# Why does a Gaussian spread of Schottky barriers make the I–V barrier lower than the C–V barrier?

**Question.** I am modelling a palladium contact on a sputtered InGaZnO film between 200 K and 350 K. The barrier height varies over the contact area as a Gaussian with mean $\phi_m$ and standard deviation $s$, both in volts. Current is thermionic emission through all parts of the contact in parallel. I would like to see why the current then gives

$$\phi_{IV}=\phi_m-\frac{q s^2}{2kT},$$

what depletion capacitance gives for the same contact, and how the difference between the two depends on temperature.

---

**Answer.** The current averages $e^{-q\phi/kT}$, which gives low barriers a large weight. The capacitance averages $(\text{band bending})^{-1/2}$, which weights them much more weakly. The first average lowers the apparent barrier by $qs^2/2kT$. The second lowers it by a term of order $s^2$ divided by the band bending. The difference is therefore proportional to $1/T$ at leading order in $kT/q$ over the band bending, provided $s$ does not depend on temperature. The derivation below keeps the capacitance correction, so that its size can be compared.

## Premises and conventions

Here $q>0$ is the elementary charge, and $\phi$ is the electron barrier in volts, measured from the metal Fermi level to the conduction band edge at the interface. The bias $V$ is positive in the forward direction, with the metal positive. I write

$$\beta=\frac{q}{kT},$$

so $\beta$ has the unit 1/V.

1. The contact consists of patches, each with its own $\phi$. The patches are wide compared with the depletion width, so each behaves as a one-dimensional diode and edge fields are left out.
2. The area fraction with barrier $\phi=\phi_m+\delta$ follows a Gaussian in $\delta$ with standard deviation $s$, cut off at $|\delta|=\nu s$. The cut-off keeps every patch in depletion.
3. Each patch obeys the thermionic emission law with the same Richardson constant $A^*$. Its barrier does not depend on bias.
4. All patches see the same voltage $V$, with no series resistance.
5. The film has a uniform density $N$ of fully ionised donors and no other fixed or trapped charge. Its electrons are non-degenerate, and a neutral layer remains below the depletion region.
6. $N$, the permittivity $\varepsilon$ and the effective density of states $N_c$ are known. The contact area and $A^*$ are known too.

## Step 1: the average current

For one patch the current density is

$$J(\phi)=A^*T^2e^{-\beta\phi}\left(e^{\beta V}-1\right).$$

Parallel currents add, so the total current divided by the total area is the area average of $J(\phi)$. By premises 3 and 4 the bias factor is common to all patches and comes out of the average:

$$\bar J=A^*T^2e^{-\beta\phi_m}\left(e^{\beta V}-1\right)\left\langle e^{-\beta\delta}\right\rangle .$$

The spread thus changes the size of the current but leaves its dependence on bias that of an ideal diode.

First take the Gaussian without its cut-off:

$$\left\langle e^{-\beta\delta}\right\rangle=\frac{1}{\sqrt{2\pi}\,s}\int_{-\infty}^{\infty}\exp\left(-\frac{\delta^2}{2s^2}-\beta\delta\right)d\delta .$$

Completing the square in the exponent gives

$$-\frac{\delta^2}{2s^2}-\beta\delta=-\frac{(\delta+\beta s^2)^2}{2s^2}+\frac{\beta^2s^2}{2}.$$

The first term on the right is a normalised Gaussian displaced by $-\beta s^2$, and it integrates to one. The second is a constant. Hence

$$\left\langle e^{-\beta\delta}\right\rangle=e^{\beta^2s^2/2}.$$

With the cut-off, the displaced Gaussian is integrated from $-\nu s$ to $\nu s$, and the weight is renormalised. This multiplies the result by

$$G=\frac{\operatorname{erf}\left(\frac{\nu+\beta s}{\sqrt2}\right)+\operatorname{erf}\left(\frac{\nu-\beta s}{\sqrt2}\right)}{2\operatorname{erf}\left(\nu/\sqrt2\right)} .$$

$G$ tends to one when both $\nu$ and $\nu-\beta s$ are large. In words, the cut-off must lie several standard deviations below the barriers that carry the current.

## Step 2: the barrier read from the current

The apparent barrier is the single value of $\phi$ that, put into the thermionic law, reproduces the measured current at that temperature:

$$\phi_{IV}=\frac1\beta\ln\frac{A^*T^2\left(e^{\beta V}-1\right)}{\bar J}.$$

Inserting $\bar J$ gives

$$\phi_{IV}=\phi_m-\frac1\beta\ln\left\langle e^{-\beta\delta}\right\rangle=\phi_m-\frac{\beta s^2}{2}-\frac{\ln G}{\beta}.$$

For $G\to1$ this becomes

$$\boxed{\phi_{IV}=\phi_m-\frac{q s^2}{2kT}}$$

The units agree: $q/kT$ is an inverse voltage and $s^2$ is a voltage squared.

**Where the factor one half comes from.** The share of the current carried at $\delta$ is proportional to the integrand of Step 1. It is a Gaussian of the same width $s$, centred at

$$\phi_m-\beta s^2 .$$

The apparent barrier therefore lies halfway between the mean barrier of the area and the mean barrier of the current. To see why, let $\langle\phi\rangle_b$ be the mean barrier with weight $e^{-b\phi}$. Differentiation gives

$$\frac{d}{db}\ln\left\langle e^{-b\phi}\right\rangle=-\langle\phi\rangle_b .$$

The logarithm vanishes at $b=0$, so integrating up to $\beta$ gives

$$\phi_{IV}=\frac1\beta\int_0^\beta\langle\phi\rangle_b\,db=\frac1\beta\int_0^\beta\left(\phi_m-bs^2\right)db=\phi_m-\frac{\beta s^2}{2}.$$

**A Richardson plot reads a different number.** Let $J_0=\bar J/(e^{\beta V}-1)$. If $\phi_m$ and $s$ do not depend on temperature, then

$$\ln\frac{J_0}{A^*T^2}=-\beta\phi_m+\frac{\beta^2s^2}{2}.$$

The negative local slope against $\beta$ is $\phi_m-\beta s^2$, which is the mean barrier of the current. Its distance from $\phi_m$ is twice that of $\phi_{IV}$. A straight line through two temperatures, with $\beta_1$ and $\beta_2$, has the negative slope

$$\phi_R=\phi_m-\frac{s^2}{2}\,\frac{\beta_1^2-\beta_2^2}{\beta_1-\beta_2}=\phi_m-\frac{s^2}{2}(\beta_1+\beta_2).$$

This lies below $\phi_{IV}$ at either temperature. The boxed formula therefore belongs to the barrier extracted at one temperature with a known $A^*$.

## Step 3: the capacitance of one patch

Let $u(x)$ be the height of the conduction band edge above its value in the neutral film, in volts. At the interface it equals

$$\psi=\phi-V_n-V,\qquad V_n=\frac1\beta\ln\frac{N_c}{N}.$$

Here $qV_n$ is the distance from the Fermi level to the band edge in the neutral film. With a flat electron quasi-Fermi level through the depletion region, the electron density is $Ne^{-\beta u}$. The electrostatic potential is $-u$ up to a constant, so Poisson's equation reads

$$\frac{d^2u}{dx^2}=\frac{qN}{\varepsilon}\left(1-e^{-\beta u}\right).$$

Multiply by $2\,du/dx$ and integrate from the neutral film, where $u$ and its slope vanish, to the interface:

$$\left(\frac{du}{dx}\right)^2=\frac{2qN}{\varepsilon}\left[\psi-\frac{1-e^{-\beta\psi}}{\beta}\right].$$

For $e^{-\beta\psi}\ll1$ the exponential drops out. Gauss's law then gives the film charge per area,

$$Q=\varepsilon\left|\frac{du}{dx}\right|=\sqrt{2q\varepsilon N\left(\psi-\frac1\beta\right)} .$$

The capacitance per area is $dQ/d\psi$, since a change of $V$ changes $\psi$ by the same amount with opposite sign:

$$C=\sqrt{\frac{q\varepsilon N}{2(\psi-1/\beta)}} .$$

For a uniform contact, $1/C^2$ is thus a straight line in $V$. It reaches zero at $V_0=\phi-V_n-1/\beta$, so the barrier follows from

$$\phi_{CV}=V_0+V_n+\frac{kT}{q}.$$

## Step 4: the capacitance of the whole contact

The patches share both electrodes, so their capacitances add. Define the reduced band bending of a patch with the mean barrier,

$$U=\phi_m-V_n-\frac1\beta-V .$$

The average capacitance per area is then

$$\bar C=\sqrt{\frac{q\varepsilon N}{2}}\,\left\langle (U+\delta)^{-1/2}\right\rangle .$$

For $\nu s<U$ the expansion in $\delta/U$ converges over the whole distribution:

$$(U+\delta)^{-1/2}=U^{-1/2}\left(1-\frac{\delta}{2U}+\frac{3\delta^2}{8U^2}-\dots\right).$$

The linear term averages to zero by symmetry. For large $\nu$ the mean of $\delta^2$ is $s^2$. To order $s^2$,

$$\frac{1}{\bar C^2}=\frac{2}{q\varepsilon N}\,U\left(1+\frac{3s^2}{8U^2}\right)^{-2}=\frac{2}{q\varepsilon N}\left(U-\frac{3s^2}{4U}\right).$$

Now draw a straight line through the values at two reverse biases $V_1$ and $V_2$, with reduced bendings $U_1$ and $U_2$. Set $a=3s^2/4$ and $Y_i=U_i-a/U_i$. Since $V_2-V_1=U_1-U_2$, and

$$Y_1-Y_2=(U_1-U_2)\left(1+\frac{a}{U_1U_2}\right),$$

the line reaches zero at

$$V_0=V_1+Y_1\frac{U_1-U_2}{Y_1-Y_2}=V_1+\frac{U_1-a/U_1}{1+a/(U_1U_2)} .$$

To first order in $a$ the last fraction is $U_1-a/U_1-a/U_2$. With $V_1+U_1=\phi_m-V_n-1/\beta$, this gives

$$\boxed{\phi_{CV}=\phi_m-\frac{3s^2}{4}\left(\frac1{U_1}+\frac1{U_2}\right)}$$

The capacitance barrier also lies below the mean, but thermal voltage is replaced by band bending in the denominator. Larger reverse bias increases $U_1$ and $U_2$ and moves $\phi_{CV}$ towards $\phi_m$.

## Step 5: the difference between the methods

Subtracting the two results gives

$$\phi_{CV}-\phi_{IV}=\frac{q s^2}{2kT}\,(1-r),\qquad r=\frac{3kT}{2q}\left(\frac1{U_1}+\frac1{U_2}\right).$$

For $kT/q$ small compared with $U_1$ and $U_2$, $r$ is small and the difference becomes $qs^2/2kT$. With a temperature-independent $s$ it is then proportional to $1/T$.

At one temperature the mean $\phi_m$ cancels from the leading term. A temperature drift of $\phi_m$ therefore leaves that term unchanged. By contrast, a plot of $\phi_{IV}$ against $q/2kT$ has slope $-s^2$ and intercept $\phi_m$ under the stronger premise that both are constant.

## Step 6: how many patches the average needs

A real number $M$ of patches samples the Gaussian, so $\phi_{IV}$ scatters from one contact to the next. Let the patches have equal areas and independent barriers. The relative variance of their average current is

$$\frac1M\left(\frac{\langle e^{-2\beta\delta}\rangle}{\langle e^{-\beta\delta}\rangle^2}-1\right)=\frac1M\left(\frac{G_2}{G^2}\,e^{\beta^2s^2}-1\right),$$

where $G_2$ is $G$ with $\beta$ replaced by $2\beta$. This follows because the cut-off Gaussian integral of Step 1 gives $e^{2\beta^2s^2}G_2$ for the numerator and $e^{\beta^2s^2}G^2$ for the denominator. When this variance is small, $\phi_{IV}$ changes by $-1/\beta$ times the relative change of current. Its standard deviation between contacts is

$$\sigma_{IV}=\frac{kT}{q}\sqrt{\frac1M\left(\frac{G_2}{G^2}\,e^{\beta^2s^2}-1\right)} .$$

When $\nu$ and $\nu-2\beta s$ are both large, $G$ and $G_2$ tend to one. The number of patches needed for a given relative variance of the current is then proportional to $e^{\beta^2s^2}-1$.

## Numerical illustration: a model Pd/InGaZnO contact

The following parameters are assumed, so the results belong to the model and are no measured properties of Pd or InGaZnO:

- mean barrier 0.90 V, standard deviation 50 mV, cut-off at $\nu=$ 6;
- donor density 10¹⁷ cm⁻³, relative permittivity 10, and effective mass 0.3 free-electron masses;
- film thickness 300 nm, square patches of side 2 µm, and a square contact of side 1 mm.

The effective mass $m^*$ fixes both constants of the film:

$$A^*=\frac{4\pi q m^*k^2}{h^3},\qquad N_c=2\left(\frac{2\pi m^*kT}{h^2}\right)^{3/2}.$$

The first is 36.1 A cm⁻² K⁻². The current is taken at a forward bias of 0.3 V, and the capacitance at reverse biases of 0.5 V and 1.5 V.

The premises hold together for these numbers. The widest depletion region, under the highest barrier at the lowest temperature and the larger reverse bias, is 171 nm. This is less than the film thickness and less than a tenth of the patch side. The donor density stays below a tenth of $N_c$. The forward bias stays below flat band for the lowest barrier.

In the table, $\bar J$, $\phi_{IV}$ and $\phi_{CV}$ come from numerical integration over the cut-off Gaussian, without the expansion in $s$. The last column is the formula of Step 5.

| $T$ (K) | $\bar J$ (A cm⁻²) | $\phi_{IV}$ (V) | $\phi_{CV}$ (V) | $\phi_{CV}-\phi_{IV}$ (mV) | Step 5 (mV) |
|---|---|---|---|---|---|
| 200 | 7.36 × 10⁻⁸ | 0.8275 | 0.8978 | 70.3 | 70.3 |
| 275 | 2.55 × 10⁻⁴ | 0.8473 | 0.8977 | 50.5 | 50.5 |
| 350 | 0.0400 | 0.8586 | 0.8977 | 39.1 | 39.1 |

At 200 K the current lowers the barrier by $qs^2/2kT=$ 72.5 mV, and the capacitance lowers it by 2.2 mV. The correction $r$ is 3.1 % there and 5.6 % at 350 K. Between these temperatures the difference changes by a factor of 1.80, against 1.75 for strict proportionality to $1/T$.

How does each apparent barrier change with temperature when the barrier distribution itself stays the same? The curves show $\phi_{IV}$ and $\phi_{CV}$ from the numerical integration, with $\phi_m=$ 0.90 V, $s=$ 50 mV and all other parameters held at the values used for the table. The capacitance barrier stays almost level just below $\phi_m$, while the current barrier starts far below it and rises on warming, so the gap between them narrows.

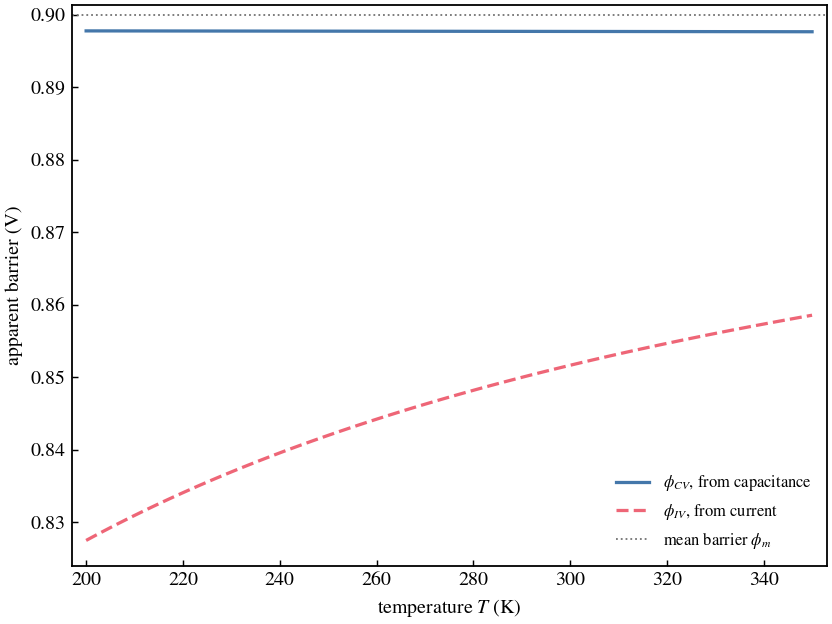

Reading the spread from the difference with $r$ set to zero gives $s=$ 49.2 mV at 200 K and 48.6 mV at 350 K. The factor $1-r$ accounts for the shortfall from the assumed 50 mV.

A Richardson line through the two end temperatures gives 0.786 V, below both values of $\phi_{IV}$, as Step 2 requires. The contact holds 2.50 × 10⁵ patches, for which Step 6 gives $\sigma_{IV}=$ 1.8 mV at 200 K. This scatter is less than a tenth of the difference of 70.3 mV between the two methods.